# 4f anisotropy constants from crystal-field parameters

The magnetocrystalline anisotropy constants of a rare-earth ion give the energy needed to turn its moment away from a crystal axis. They follow from the crystal-field parameters in four steps: set up the Hamiltonian, take its average in the state chosen by exchange, rotate the Stevens operators, and sort the result by powers of $\sin^2\theta$. The illustration treats the Nd ions of a model magnet with the composition Nd$_2$Fe$_{14}$B and positive $A_{20}$.

## 1. Premises and conventions

**Ion.** The 4f shell stays in its Hund's-rule ground multiplet with total angular momentum $J$. Angular momenta are in units of $\hbar$, and $X=J(J+1)$.

**Axes.** The $z$ axis is the crystal's $c$ axis. The unit vector $\mathbf n$ has polar angle $\theta$ from $z$ and azimuth $\varphi$.

**Exchange.** The exchange field aligns $\mathbf J$ along $\mathbf n$:

$$H_{\rm ex}=-\Delta\,\mathbf J\cdot\mathbf n,\qquad \Delta>0 .$$

Its levels are labelled by $M$, the projection of $\mathbf J$ on $\mathbf n$. Their energies are $-\Delta M$, so the lowest level has $M=J$.

**Crystal field.** The electrostatic surroundings add

$$H_{\rm CF}=B_{20}O_{20}+B_{40}O_{40}+B_{60}O_{60}+H_{m\ne0}.$$

The axial Stevens operators are

$$O_{20}=3J_z^2-X,$$

$$O_{40}=35J_z^4-30XJ_z^2+25J_z^2-6X+3X^2,$$

$$\begin{aligned}O_{60}={}&231J_z^6-315XJ_z^4+735J_z^4+105X^2J_z^2\\&-525XJ_z^2+294J_z^2-5X^3+40X^2-60X.\end{aligned}$$

The part $H_{m\neq0}$ collects operators that change the projection of $\mathbf J$ on $z$ by $\pm m$, with $m\ne0$. The series stops at order 6 because two $l=3$ orbitals couple to angular momentum 6 at most. Odd orders drop out because a product of two f orbitals is even under inversion.

**Dominant exchange.** The crystal field is kept to first order, with $H_{\rm ex}$ as the unperturbed Hamiltonian.

**Anisotropy constants.** The energy per ion, averaged over $\varphi$, is written as

$$E(\theta)=E(0)+K_1\sin^2\theta+K_2\sin^4\theta+K_3\sin^6\theta .$$

**Meaning of $B_{20}$.** The second-order axial potential energy of the 4f electrons is $A_{20}\sum_i(3z_i^2-r_i^2)$, where the sum runs over the electrons. Within one $J$ multiplet, the Wigner–Eckart theorem makes this sum proportional to $O_{20}$:

$$\sum_i(3z_i^2-r_i^2)=\alpha_J\langle r^2\rangle O_{20}
\quad\Rightarrow\quad
B_{20}=\alpha_J\langle r^2\rangle A_{20}.$$

Here $\langle r^2\rangle$ is the mean square radius of a 4f orbital. The Stevens factor $\alpha_J$ is a pure number fixed by the multiplet.

## 2. The anisotropy energy is an average of the crystal field

At $T=0$ the unperturbed ground state is the single level $M=J$ along $\mathbf n$. Nondegenerate first-order perturbation theory gives

$$E(\mathbf n)=-\Delta J+\langle H_{\rm CF}\rangle_{\mathbf n}.$$

The first term does not depend on direction. The second one carries the anisotropy.

At $T>0$ the free energy replaces the energy. Let $F(\lambda)=-k_BT\ln{\rm Tr}\,e^{-(H_{\rm ex}+\lambda H_{\rm CF})/k_BT}$. Differentiation under the trace gives

$$\left.\frac{dF}{d\lambda}\right|_{\lambda=0}=\frac{{\rm Tr}\,(H_{\rm CF}\,e^{-H_{\rm ex}/k_BT})}{{\rm Tr}\,e^{-H_{\rm ex}/k_BT}} .$$

This is again an average of $H_{\rm CF}$, now over levels weighted by $e^{\Delta M/k_BT}$. In both cases the average runs over states of definite $M$ along $\mathbf n$. One calculation therefore serves both.

The part $H_{m\ne0}$ drops out of the constants defined above. Turning $\mathbf n$ about $z$ by $\varphi$ multiplies the average of an operator that changes the $z$ projection by $\pm m$ by a phase $e^{\pm im\varphi}$. Its mean over a full turn is zero for $m\neq0$. The three axial terms remain.

## 3. Rotating the Stevens operators

Let $\zeta$ be the axis along $\mathbf n$ and let $\xi$ be perpendicular to it, in the plane of $z$ and $\mathbf n$. With $\xi$ pointing towards increasing $\theta$,

$$J_z=\cos\theta\,J_\zeta-\sin\theta\,J_\xi .$$

### Second order, by hand

Squaring gives

$$J_z^2=\cos^2\theta\,J_\zeta^2+\sin^2\theta\,J_\xi^2-\sin\theta\cos\theta\,(J_\zeta J_\xi+J_\xi J_\zeta).$$

In a state of definite $M$ along $\zeta$:

- $\langle J_\zeta^2\rangle=M^2$.
- $\langle J_\xi^2\rangle=(X-M^2)/2$, because the two perpendicular directions share $X-M^2$ equally.
- The mixed term averages to zero, because $J_\xi$ changes $M$ by $\pm1$.

Hence

$$\begin{aligned}
\langle O_{20}\rangle_{\mathbf n}
&=3M^2\cos^2\theta+\tfrac32(X-M^2)\sin^2\theta-X\\
&=(3M^2-X)\left(1-\tfrac32\sin^2\theta\right).
\end{aligned}$$

The first bracket is the value of $O_{20}$ with $\mathbf n$ along $z$. The second is the Legendre polynomial $P_2(\cos\theta)$. Rotation thus multiplies the average by a function of angle that is the same for every $M$.

### All orders

The operator $O_{n0}$ is the axial component of an irreducible tensor of rank $n$. It therefore rotates with the same coefficients as the spherical harmonic $Y_{n0}$, which is proportional to $P_n$. For a direction with polar angles $(\vartheta,\phi)$ about $z$ and $(\vartheta',\phi')$ about $\zeta$, with $\phi'$ measured from the plane of the two axes, the addition theorem reads

$$P_n(\cos\vartheta)=P_n(\cos\theta)\,P_n(\cos\vartheta')+\sum_{m=1}^{n}g_{nm}(\theta)\,P_n^m(\cos\vartheta')\cos m\phi' .$$

The $g_{nm}$ depend on $\theta$ alone. In operator form this becomes

$$O_{n0}(z)=P_n(\cos\theta)\,O_{n0}(\zeta)+(\text{terms that change } M \text{ by } \pm m,\ m\geq1).$$

The terms in the bracket have no diagonal elements between states of definite $M$. Taking the average leaves

$$\langle O_{n0}\rangle_{\mathbf n}=P_n(\cos\theta)\,\langle O_{n0}\rangle .$$

From here on, $\langle O_{n0}\rangle$ without a subscript is the average with the quantisation axis of the operator along $\mathbf n$. It depends on temperature but not on $\theta$.

Since $P_2$, $P_4$ and $P_6$ are even in $\cos\theta$, replacing $\mathbf n$ by $-\mathbf n$ changes nothing. The angle can thus be counted from the magnetisation if it is parallel or antiparallel to $\mathbf J$.

## 4. Sorting by powers of $\sin^2\theta$

The axial energy is

$$E(\theta)=B_{20}\langle O_{20}\rangle P_2+B_{40}\langle O_{40}\rangle P_4+B_{60}\langle O_{60}\rangle P_6+\text{const}.$$

Put $s=\sin^2\theta$ and $\cos^2\theta=1-s$ into the Legendre polynomials. For second order,

$$P_2=\tfrac12\left[3(1-s)-1\right]=1-\tfrac32s .$$

For fourth order,

$$\begin{aligned}
P_4&=\tfrac18\left[35(1-s)^2-30(1-s)+3\right]\\
&=1-5s+\tfrac{35}{8}s^2 .
\end{aligned}$$

For sixth order,

$$\begin{aligned}
P_6&=\tfrac1{16}\left[231(1-s)^3-315(1-s)^2+105(1-s)-5\right]\\
&=1-\tfrac{21}{2}s+\tfrac{189}{8}s^2-\tfrac{231}{16}s^3 .
\end{aligned}$$

Matching the coefficients of $s$, $s^2$ and $s^3$ with the definition of the anisotropy constants gives the result:

$$\boxed{\begin{aligned}
K_1&=-\tfrac32B_{20}\langle O_{20}\rangle-5B_{40}\langle O_{40}\rangle-\tfrac{21}{2}B_{60}\langle O_{60}\rangle\\
K_2&=\tfrac{35}{8}B_{40}\langle O_{40}\rangle+\tfrac{189}{8}B_{60}\langle O_{60}\rangle\\
K_3&=-\tfrac{231}{16}B_{60}\langle O_{60}\rangle
\end{aligned}}$$

The second-order crystal field enters $K_1$ alone, while the sixth-order one enters all three constants.

The relations can be inverted from the bottom up. The third line gives $B_{60}\langle O_{60}\rangle=-\tfrac{16}{231}K_3$. The second then gives $B_{40}\langle O_{40}\rangle=\tfrac{8}{35}\left(K_2+\tfrac{18}{11}K_3\right)$. Inserting both into the first yields

$$B_{20}\langle O_{20}\rangle=-\tfrac23\left[K_1+\tfrac87(K_2+K_3)\right].$$

The sign of the second-order term thus follows from this combination of constants, not from $K_1$ by itself.

## 5. Stevens averages at zero temperature

At $T=0$ the ion occupies $M=J$. Replacing $J_z$ by $J$ and $X$ by $J(J+1)$ in the three operators gives

$$\langle O_{20}\rangle=3J^2-J(J+1)=J(2J-1),$$

$$\begin{aligned}
\langle O_{40}\rangle&=8J^4-24J^3+22J^2-6J\\
&=2J(2J-1)(J-1)(2J-3),
\end{aligned}$$

$$\begin{aligned}
\langle O_{60}\rangle&=16J^6-120J^5+340J^4-450J^3+274J^2-60J\\
&=2J(2J-1)(J-1)(2J-3)(J-2)(2J-5).
\end{aligned}$$

## 6. The condition for an easy axis

At leading order $B_{40}$ and $B_{60}$ are dropped. Then $K_2=K_3=0$, and at $T=0$

$$K_1=-\tfrac32\,\alpha_J\langle r^2\rangle A_{20}\,J(2J-1).$$

The energy $K_1\sin^2\theta$ is lowest along $c$ if $K_1>0$. For $J\ge1$ both $\langle r^2\rangle$ and $J(2J-1)$ are positive, so the condition is

$$\alpha_JA_{20}<0 .$$

If the product is positive, $K_1<0$ and the basal plane is easy.

The condition also holds at finite temperature within the same premises. Since $O_{20}$ is even in $M$, the weights $e^{\Delta M/k_BT}$ can be replaced by $\cosh(\Delta M/k_BT)$. These grow with $|M|$, and so does $3M^2-X$. With equal weights $3M^2-X$ averages to zero, because $M^2$ then averages to $X/3$. Chebyshev's sum inequality therefore gives $\langle O_{20}\rangle>0$ for $J\ge1$.

With the higher orders included, $K_1>0$ makes the $c$ axis a local minimum. For it to be the lowest direction, $K_1s+K_2s^2+K_3s^3$ must be positive for every $s$ between 0 and 1, with $s=1$ included.

## 7. The Stevens factor of Nd$^{3+}$

The sign of $\alpha_J$ decides which sign of $A_{20}$ gives an easy axis. Take trivalent Nd with three 4f electrons. Hund's rules give $S=3/2$, $L=6$ and $J=L-S=9/2$.

**Step 1: three orbitals.** The state with $M_L=6$ and $M_S=3/2$ has parallel spins in the orbitals $m=3,2,1$. With $u=\cos\vartheta$, where $\vartheta$ is the electron's polar angle, the angular densities and the resulting averages are:

| $m$ | density proportional to | $\langle u^2\rangle$ | $\langle3u^2-1\rangle$ |
|---|---|---|---|
| 3 | $(1-u^2)^3$ | 1/9 | $-2/3$ |
| 2 | $u^2(1-u^2)^2$ | 1/3 | 0 |
| 1 | $(1-u^2)(5u^2-1)^2$ | 7/15 | 2/5 |

The last column adds up to $-4/15$.

**Step 2: the $L$ multiplet.** By the Wigner–Eckart theorem,

$$\sum_i(3u_i^2-1)=a_L\,[3L_z^2-L(L+1)].$$

For $M_L=L=6$ the bracket is 66, so $a_L=-\frac{4}{15}\cdot\frac1{66}$.

**Step 3: the state with $J_z=J$.** This state mixes $M_L=6,5,4,3$, with $M_S=9/2-M_L$. The raising operator $J_+=L_++S_+$ must annihilate it. Cancelling the two contributions to each product state gives the ratio of neighbouring probabilities:

$$\frac{p(M_L-1)}{p(M_L)}=\frac{S(S+1)-M_S(M_S+1)}{L(L+1)-M_L(M_L-1)} .$$

For $M_L=6,5,4$ the ratios are 3/12, 4/22 and 3/30. Hence

$$p(6):p(5):p(4):p(3)=1:\tfrac14:\tfrac1{22}:\tfrac1{220},$$

and these four numbers add up to 13/10. The values of $3M_L^2-42$ are 66, 33, 6 and $-15$, so

$$\langle3L_z^2-42\rangle=\tfrac{10}{13}\left(66+\tfrac{33}{4}+\tfrac{6}{22}-\tfrac{15}{220}\right),$$

which is 57.3.

**Step 4: divide by $\langle O_{20}\rangle$.** For $J=9/2$, $J(2J-1)=36$. The definition of the Stevens factor gives

$$\alpha_J=\frac{a_L\,\langle3L_z^2-42\rangle}{36},$$

with the value −0.00643. It is negative: in the state with $J_z=J$ the 4f charge is flattened towards the plane perpendicular to $\mathbf J$. A positive $A_{20}$ raises the energy of electrons displaced along $c$, so the flattened shell lowers its energy by lying in the basal plane. This points $\mathbf J$ along $c$.

## 8. Numerical illustration: Nd$_2$Fe$_{14}$B with positive $A_{20}$

The model magnet has two equivalent Nd ions per formula unit, at $T=0$ and with dominant exchange. The constants below are the contribution of the Nd 4f shells. All material parameters are assumed:

- $A_{20}$ = 90 meV/Å$^2$ and $\langle r^2\rangle$ = 0.3 Å$^2$
- $B_{40}$ = 2 × 10⁻⁴ meV and $B_{60}$ = 10⁻⁵ meV
- volume per formula unit: 0.25 nm$^3$

**Crystal-field terms.** The second-order parameter is $B_{20}=\alpha_J\langle r^2\rangle A_{20}$ = −0.174 meV. The zero-temperature averages for $J=9/2$ are $\langle O_{20}\rangle$ = 36, $\langle O_{40}\rangle$ = 1512 and $\langle O_{60}\rangle$ = 15120. The products are:

- $B_{20}\langle O_{20}\rangle$ = −6.25 meV
- $B_{40}\langle O_{40}\rangle$ = 0.302 meV
- $B_{60}\langle O_{60}\rangle$ = 0.151 meV

**Leading order.** With $B_{20}$ alone, $K_1$ = 9.37 meV per ion. It is positive, as $\alpha_JA_{20}<0$ requires.

**All orders.** Two ions per formula unit give a density of 8.00 Nd ions per nm$^3$. Multiplying the energy per ion by this density gives the energy per volume:

| Constant | per Nd ion (meV) | per volume (MJ/m$^3$) |
|---|---|---|
| $K_1$ | 6.27 | 8.04 |
| $K_2$ | 4.90 | 6.27 |
| $K_3$ | −2.18 | −2.80 |

The positive $B_{40}$ and $B_{60}$ of this model lower $K_1$ from its leading-order value, but it stays positive.

**Check of the easy axis.** The slope of the energy with respect to $s=\sin^2\theta$ is

$$\frac{dE}{ds}=K_1+2K_2s+3K_3s^2 .$$

Because $K_3<0$, this slope is a concave function of $s$, and its smallest value on the interval from 0 to 1 lies at an end. At $s=0$ it is 6.27 meV, and at $s=1$ it is 9.51 meV. Both are positive, so the energy rises all the way from the $c$ axis to the basal plane. The $c$ axis is the easy axis of the model's Nd contribution. Turning the moments into the basal plane costs $K_1+K_2+K_3$ = 8.98 meV per Nd ion, or 11.5 MJ/m$^3$.

The energy rises all the way from the $c$ axis to the basal plane, and with all orders included it lies below the leading-order curve at every angle away from $c$. The curves show $E(\theta)-E(0)$ per Nd ion at $T=0$, with $A_{20}$ = 90 meV/Å$^2$ and $\langle r^2\rangle$ = 0.3 Å$^2$ in both. The full curve includes $B_{40}$ = 2 × 10⁻⁴ meV and $B_{60}$ = 10⁻⁵ meV, which the leading order drops.

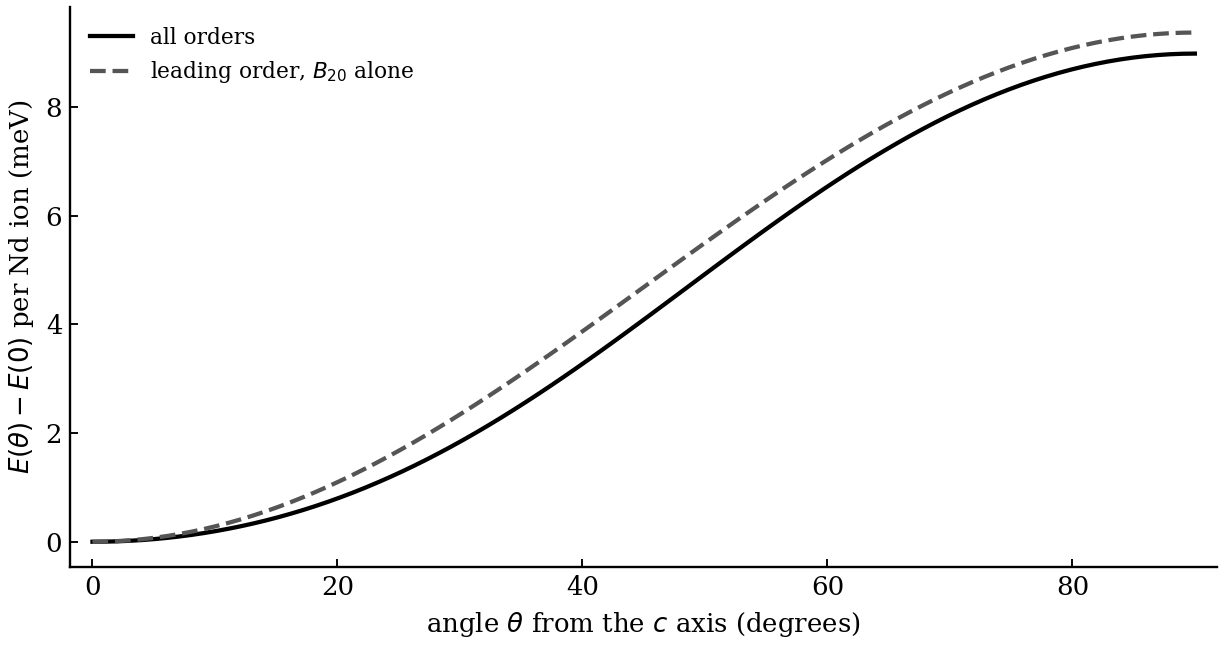

